# Trapezoidal and double-exponential quadrature: limits and scaling

## Test integral

Our model is one Dirac electron bound to a fixed point nucleus of charge $Z$. Its 1s density is proportional to $r^{2\gamma-2}e^{-2Zr/a_0}$, with $\gamma=\sqrt{1-(Z\alpha)^2}$, Bohr radius $a_0$ and fine-structure constant $\alpha$. Setting $x=2Zr/a_0$ removes the dimensions:

$$\langle r^{-2}\rangle=\left(\frac{2Z}{a_0}\right)^2\frac{\Gamma(s)}{\Gamma(s+2)},\qquad \Gamma(s)=\int_0^\infty x^{s-1}e^{-x}\,dx,$$

where $s=2\gamma-1$. We take $0<s<1$ and compute $\Gamma(s)$.

A uniform grid $x=n\Delta$, $n\ge1$, converges algebraically, by the polylogarithm's expansion for small $\Delta$:

$$\Delta^s\,\mathrm{Li}_{1-s}(e^{-\Delta})=\Gamma(s)+\zeta(1-s)\Delta^s-\zeta(-s)\Delta^{s+1}+\dots$$

## Step size

Let $F(t)$ be analytic in $|\mathrm{Im}\,t|<d$ and vanish uniformly at infinity there, with $\int|F|\,dt\le M$ along each horizontal line. Shifting the contour bounds its Fourier transform by $Me^{-d|\omega|}$. Poisson summation over $\omega=2\pi k/h$, $k\ne0$, gives

$$\left|h\sum_{n=-\infty}^{\infty}F(nh)-\int_{-\infty}^{\infty} F\,dt\right|\le\frac{2M}{e^z-1},\qquad z=\frac{2\pi d}{h}.$$

For small $h$ the bound is $2Me^{-z}(1+e^{-z}+\dots)$; for large $h$ it is $2M(1/z-1/2+\dots)$. The crossover lies at $h\sim2\pi d$.

## Truncation

Keep the $2N+1$ points $|n|\le N$ and write the error as $e^{-E}$, dropping prefactors. Increasing $h$ lowers the discretisation exponent $z$ and raises the tail exponent, so the best $E$ equates them.

**Decay $e^{-a|t|}$.** From $z=aNh$,

$$h=\sqrt{\frac{2\pi d}{aN}},\qquad E=\sqrt{2\pi daN}.$$

**Decay $\exp(-ce^{|t|})$.** From $z=ce^{Nh}$,

$$h=\frac{W(u)}{N},\qquad E=\frac{2\pi dN}{W(u)},\qquad u=\frac{2\pi dN}{c},$$

with Lambert's function defined by $We^W=u$. For small $u$, $W=u-u^2+\dots$ and $E=c(1+u+\dots)$. For large $u$, iterating $W=\ln u-\ln W$ gives $W=\ln u-\ln\ln u+\dots$. The regimes meet near $W=1$, or $u=e$.

For $u>e$, the leading-order step $h=\ln(u)/N$ leaves a tail $e^{-2\pi dN}$ and a larger discretisation error $\exp(-2\pi dN/\ln u)$. Balancing improves that exponent by the factor $\ln u/W$.

## Cost and crossover

At equal $d$, reaching an exponent $E>c$ takes, for single and double decay respectively,

$$N_1=\frac{E^2}{2\pi da},\qquad N_2=\frac{E\ln(E/c)}{2\pi d}.$$

With $v=E/c$, the ratio is $N_1/N_2=(c/a)\,v/\ln v\ge ec/a$. A crossover between the schemes therefore requires $a\ge ec$.

## Gold and bismuth

Two maps give $F=x^{s-1}e^{-x}\,dx/dt$ these decays, each with $d<\pi/2$:

- **Logarithmic:** $x=e^t$ gives $F=\exp(st-e^t)$, so $a=s$ and $M=\Gamma(s)/\cos^s d$.
- **Double-exponential (DE):** $x=\exp(t-e^{-t})$ gives $\ln F\sim-se^{|t|}$ on the left and $\ln F\sim-e^t$ on the right, so any $c<s$ serves.

We choose balanced steps with the limiting values $d=\pi/2$ and $a=c=s$, treating $e^{-E}$ as an estimate rather than a bound. Then $N_1/N_2\ge e$, so the cost estimates do not cross, and $u>e$ for every $N\ge1$.

For small $Z\alpha$, $s=1-(Z\alpha)^2+\dots$, so to leading order relativity multiplies $N_1$ by $1+(Z\alpha)^2$ and adds $E(Z\alpha)^2/\pi^2$ to $N_2$. As $s\to0$, $N_1$ grows as $1/s$ and $N_2$ as $\ln(1/s)$.

The errors below are relative magnitudes from the actual sums.

| Quantity | Au | Bi |
|---|---|---|
| $Z$ | 79 | 83 |
| $s$ | 0.634 | 0.591 |
| $a_0^2\langle r^{-2}\rangle$ | 2.41 × 10⁴ | 2.93 × 10⁴ |
| Uniform error, $\Delta$ = 0.1 | 0.17 | 0.19 |
| Logarithmic step, $N$ = 10 | 1.25 | 1.29 |
| Logarithmic error | 0.0019 | 0.0022 |
| DE step, $N$ = 10 | 0.373 | 0.379 |
| DE error | 4.9 × 10⁻¹¹ | 2.8 × 10⁻¹¹ |
| $N_1$ for $E$ = 25 | 99.9 | 107.1 |
| $N_2$ for $E$ = 25 | 9.3 | 9.5 |

With the same points count, the DE error lies more than three orders of magnitude below the logarithmic error for both nuclei.

The plot below shows the estimates $e^{-E}$ against $N$ for gold, with $d=\pi/2$ and $a=c=s$ = 0.634, together with the two actual errors at $N$ = 10. The DE curve lies lower throughout, and the gap widens because its exponent grows as $N/W(u)$ while the logarithmic one grows only as $\sqrt{N}$. The estimates drop prefactors, and the actual errors exceed them by factors of about 5.1 for the logarithmic map and 15 for the DE map.

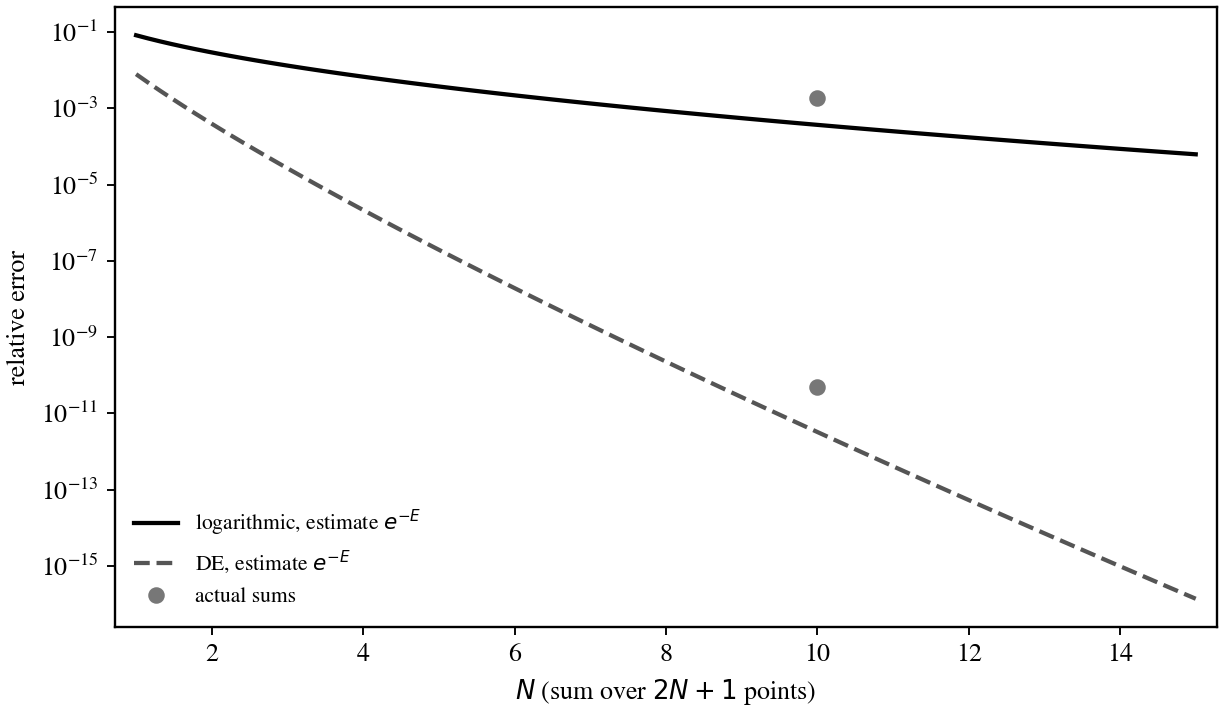

